# Resonant diffuse scatter from partly replicated roughness

Dear colleague,

If the roughness of a Mo/Si mirror is partly copied from one period to the next, the waves scattered by different periods interfere, and the diffuse light gathers around certain directions. Let the correlation between periods $j$ and $k$ be $a^{|j-k|}$ with $0<a<1$, and let $p$ be the phase step per period. I show below that the diffuse power per period of a long, weakly absorbing stack is then the power for uncorrelated periods times

$$
M(p)=\frac{1-a^2}{1-2a\cos p+a^2},\qquad M_{\max}=\frac{1+a}{1-a}.
$$

## Premises and conventions

The depth $z$ runs from the top of the mirror into the stack, and $\mathbf r$ is the position in the plane of the layers. Waves have the form $e^{i(\mathbf k\cdot\mathbf x-\omega t)}$. The periods have thickness $d$ and are numbered $j=0,1,\dots,N-1$ from the top. I use five premises.

1. **Single scattering.** The incident and the scattered wave each travel through a homogeneous mean medium, and the light is scattered once, by the deviation from that medium.
2. **Mean medium.** Its refractive index has real part 1, so directions inside and outside agree. Its intensity attenuation length is $L$, and I keep the attenuation to first order in $\lambda/L$, where $\lambda$ is the wavelength.
3. **Small roughness.** The amplitude is kept to first order in the interface displacements.
4. **Diffuse directions.** The in-plane wavevector changes by $\mathbf q\neq 0$. The beam is wide enough that a laterally uniform source sends nothing into such a direction.
5. **Replication.** At the chosen $\mathbf q$, each period inherits the fraction $a$ of the displacement below it and adds fresh, independent roughness. The mean square roughness is the same in all periods.

The angles $\theta_i$ and $\theta_s$ of the incident and the scattered wave are measured from the surface normal, and the scattered wave leaves on the side of incidence.

## The amplitude from one period

A source at depth $z$ is reached by a wave with the phase factor $e^{ik_{iz}z}$, and its radiation returns to the top with the factor $e^{ik_{sz}z}$. The depth therefore enters through $e^{iKz}$ with $K=k_{iz}+k_{sz}$.

To find $K$, write the wavenumber in the mean medium as $k+i/(2L)$ with $k=2\pi/\lambda$. The in-plane component is real and equals $k\sin\theta$. To first order in the attenuation,

$$
k_z=\sqrt{\left(k+\frac{i}{2L}\right)^2-k^2\sin^2\theta}
= k\cos\theta+\frac{i}{2L\cos\theta}.
$$

Adding the two waves and multiplying by $d$ gives $Kd=p+i\kappa$, where

$$
p=\frac{2\pi d}{\lambda}\left(\cos\theta_i+\cos\theta_s\right),\qquad
\kappa=\frac{d}{2L}\left(\frac1{\cos\theta_i}+\frac1{\cos\theta_s}\right).
$$

So $p$ is the phase step per period, and $e^{-\kappa}$ is the amplitude loss for going one period deeper and coming back.

Now take the Mo layer of period $j$. Its upper boundary lies at $jd+\zeta_j(\mathbf r)$ and its lower boundary at $jd+h+\zeta'_j(\mathbf r)$, where $h$ is its mean thickness. The optical contrast between Mo and Si is constant, so the layer contributes in proportion to

$$
\int_{jd+\zeta_j}^{jd+h+\zeta'_j}e^{iKz}\,dz
=\frac{e^{iK(jd+h+\zeta'_j)}-e^{iK(jd+\zeta_j)}}{iK}.
$$

Expanding to first order in the displacements gives

$$
\frac{e^{iKjd}\left(e^{iKh}-1\right)}{iK}
+e^{iKjd}\left(e^{iKh}\zeta'_j-\zeta_j\right).
$$

The first term does not depend on $\mathbf r$ and drops out for $\mathbf q\neq0$ by premise 4. The second term is the rough part. The two boundaries enter with opposite signs because lowering the upper boundary removes Mo, while lowering the lower boundary adds it.

After a Fourier transform over $\mathbf r$, define the source strength of a period as

$$
u_j(\mathbf q)=e^{iKh}\zeta'_j(\mathbf q)-\zeta_j(\mathbf q).
$$

The diffuse amplitude of the stack is then

$$
A(\mathbf q)=c\sum_{j=0}^{N-1}u_j\,e^{ipj-\kappa j}.
$$

The constant $c$ holds the contrast, the polarisation factor and the distance to the detector. It is the same for all periods at fixed wavelength and directions.

## Why the correlation is a power of $a$

Growth proceeds from the substrate upward, so for this step I count periods by $n$ in the order of deposition. Premise 5 applies to both boundaries with the same $a$. The source strength is a fixed linear combination of the two displacements, and it therefore obeys the same rule:

$$
u_{n+1}=a\,u_n+g_n.
$$

Here $g_n$ is the fresh part. It has zero mean and is uncorrelated with all earlier periods and with the other fresh parts. Let $P=\langle|u_n|^2\rangle$. The cross terms vanish on averaging, so a constant $P$ requires

$$
P=a^2P+\langle|g_n|^2\rangle,\qquad \langle|g_n|^2\rangle=(1-a^2)P.
$$

Applying the rule $s$ times gives

$$
u_{n+s}=a^s u_n+\sum_{t=0}^{s-1}a^{s-1-t}g_{n+t}.
$$

Multiply by $u_n^*$ and average. Every $g$ in the sum was added after period $n$ was complete, so the sum contributes nothing, and $\langle u_{n+s}u_n^*\rangle=a^sP$. This is real, so exchanging the two periods changes nothing, and neither does counting from the top. Hence

$$
\langle u_ju_k^*\rangle=P\,a^{|j-k|}.
$$

## Collecting pairs of periods

The mean diffuse power is proportional to

$$
\langle|A|^2\rangle=|c|^2P\sum_{j=0}^{N-1}\sum_{k=0}^{N-1}a^{|j-k|}e^{ip(j-k)}e^{-\kappa(j+k)}.
$$

The reference is a stack with the same $P$ in each period but no correlation between periods. There the terms with $j=k$ alone remain:

$$
I_0=|c|^2P\sum_{j=0}^{N-1}e^{-2\kappa j}.
$$

The sum in $I_0$ is the effective number of periods, each weighted by the power it returns to the surface. It becomes $N$ as $\kappa\to0$. The ratio $M_N=\langle|A|^2\rangle/I_0$ is therefore the factor on the diffuse power per period.

Take the pairs that lie $m\ge1$ periods apart. The upper member is $l=0,\dots,N-1-m$ and the lower one is $l+m$. Both orders of the pair occur, and their phase factors add up to $2\cos mp$. Their common attenuation is $e^{-\kappa(2l+m)}$. Thus

$$
M_N=1+2\sum_{m=1}^{N-1}a^m w_m\cos mp,\qquad
w_m=\frac{e^{-\kappa m}\sum_{l=0}^{N-1-m}e^{-2\kappa l}}{\sum_{l=0}^{N-1}e^{-2\kappa l}}.
$$

Both sums are geometric, and their common denominator $1-e^{-2\kappa}$ cancels. With $1-e^{-2x}=2e^{-x}\sinh x$ the remaining exponentials cancel too:

$$
w_m=e^{-\kappa m}\,\frac{1-e^{-2\kappa(N-m)}}{1-e^{-2\kappa N}}
=\frac{\sinh\kappa(N-m)}{\sinh\kappa N}.
$$

This weight holds the whole influence of finite length and absorption. For $\kappa\to0$ it becomes $1-m/N$, the share of periods that have a partner $m$ periods below.

## What "long" and "weakly absorbing" mean

I now show that all weights may be replaced by 1, and I bound the error. As a function of $m$ between 0 and $N$, the weight satisfies $w''=\kappa^2w\ge0$. It is convex and lies above its tangent at $m=0$, so

$$
0\le 1-w_m\le m\,\kappa\coth\kappa N .
$$

For $m\ge N$ there are no pairs, and I set $w_m=0$. The bound still holds there, because $x\coth x\ge1$ gives $m\kappa\coth\kappa N\ge1$. Furthermore,

$$
\coth x-1=\frac{2}{e^{2x}-1}\le\frac1x,
$$

since $e^{2x}-1\ge2x$ for $x>0$. This gives $\kappa\coth\kappa N\le\kappa+1/N$.

Let $M$ be the series with all $w_m=1$ and no upper limit. Because $|\cos mp|\le1$ and $\sum_{m\ge1} m a^m=a/(1-a)^2$,

$$
|M_N-M|\le 2\sum_{m=1}^{\infty}a^m(1-w_m)
\le\frac{2a}{(1-a)^2}\left(\kappa+\frac1N\right).
$$

The right-hand side vanishes when $N\to\infty$ and $\kappa\to0$, in whatever order. The stack is long and weakly absorbing, in the sense needed here, when this bound is small compared with the value of $M$ under study.

## Summing the series

Put $\xi=ae^{ip}$, so that $|\xi|=a<1$. The geometric series gives

$$
M=1+2\,\mathrm{Re}\sum_{m=1}^{\infty}\xi^m
=\mathrm{Re}\,\frac{1+\xi}{1-\xi}
=\mathrm{Re}\,\frac{(1+\xi)(1-\xi^*)}{|1-\xi|^2}.
$$

The last numerator is $1-|\xi|^2+(\xi-\xi^*)$, and the bracket is purely imaginary. With $|1-\xi|^2=1-2a\cos p+a^2$,

$$
M(p)=\frac{1-a^2}{1-2a\cos p+a^2}.
$$

If the stack is infinitely long but $\kappa$ stays finite, then $w_m=e^{-\kappa m}$. The same summation applies with $a$ replaced by $b=ae^{-\kappa}$, and the peak becomes $(1+b)/(1-b)$.

## Reading the result

The denominator can be written as $(1-a)^2+4a\sin^2(p/2)$. It is smallest when $p$ is a multiple of $2\pi$, so the peak is

$$
M_{\max}=\frac{1-a^2}{(1-a)^2}=\frac{1+a}{1-a}.
$$

The resonance condition $p=2\pi\nu$, with $\nu$ a positive integer, reads

$$
d\left(\cos\theta_i+\cos\theta_s\right)=\nu\lambda .
$$

It fixes $\theta_s$ for a given wavelength and angle of incidence. Four further properties follow at fixed $a$.

- **Trough.** At odd multiples of $\pi$ the factor is $(1-a)/(1+a)$, the reciprocal of the peak.
- **Gain or loss.** Setting $M=1$ gives $\cos p=a$. Correlation raises the diffuse power where $\cos p>a$ and lowers it where $\cos p<a$.
- **Average.** Each term $\cos mp$ averages to zero over a full turn of $p$, so the mean of $M$ over $2\pi$ is 1. Replication redistributes the factor over phase and leaves its mean unchanged.
- **Width.** The factor falls to half its peak at a distance $\delta$ from resonance, where $\sin^2(\delta/2)=(1-a)^2/(4a)$. This has a solution when $a\ge3-2\sqrt2$. For smaller $a$ even the trough lies above half the peak.

Weak and stronger replication are compared through the limiting factor $M$ over one full turn of phase around the resonance $p=2\pi$, with $a$ held fixed along each curve. As $a$ grows, the peak becomes higher and narrower, the trough becomes deeper, and the crossings with the level of uncorrelated periods move towards resonance. The curve with the smallest $a$ never falls to half its peak.

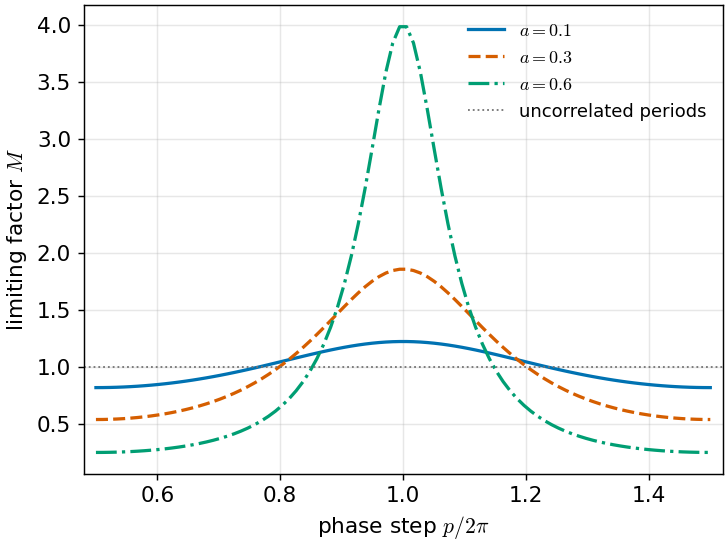

When you compare two settings of the instrument, keep in mind that the power is proportional to $|c|^2P\,M$ times the effective number of periods. The strength $P$ depends on $\mathbf q$ and, through $e^{iKh}$, on $K$. Divide these other factors out before you read $a$ from a ratio of powers. If $\rho$ is the corrected ratio of peak to trough at equal $a$, then $\rho=(1+a)^2/(1-a)^2$, and hence

$$
a=\frac{\sqrt\rho-1}{\sqrt\rho+1}.
$$

## A model Mo/Si mirror at high spatial frequency

Take a model mirror with 40 periods of 7 nm, lit at normal incidence with a wavelength of 13.5 nm. I assume a correlation $a$ of 0.3 between neighbouring periods at the lateral frequency found below, and an assumed attenuation length $L$ of 300 nm. The numbers that follow belong to this model.

**Direction.** With $\theta_i=0$ and $\nu=1$, resonance requires $\cos\theta_s=\lambda/d-1$, which is 0.929. The resonant diffuse light leaves at 21.8 degrees from the normal. The roughness responsible has the lateral period $\lambda/\sin\theta_s$, or 36.4 nm, which is a spatial frequency of 0.0275 per nanometre.

**Peak.** The limiting formula gives $(1+a)/(1-a)$, which is 1.857.

**Finite length and absorption.** In the resonant direction $\kappa$ is 0.0242. The table compares the limiting $M$ with the finite sum $M_N$. Its last two rows keep $a$, $\kappa$ and $N$ fixed and change the phase step alone.

| Phase step $p$ | Limiting factor $M$ | Finite, absorbing stack $M_N$ |
|---|---|---|
| $2\pi$ | 1.857 | 1.818 |
| $2\pi\pm\pi/2$ | 0.8349 | 0.8445 |
| $2\pi\pm\pi$ | 0.5385 | 0.5499 |

At resonance the finite stack lies below the limit by 0.039, within the derived bound of 0.060. An infinitely long stack with the same $\kappa$ would have a peak of 1.828.

**Width.** The limiting factor drops to half its peak at a phase distance of 1.39 rad from resonance, and it crosses 1 at 1.27 rad.

In this model, partial replication thus multiplies the resonant diffuse power per period by 1.82 for the finite, absorbing mirror and by 1.86 in the long, weakly absorbing limit, each relative to equally rough but uncorrelated periods.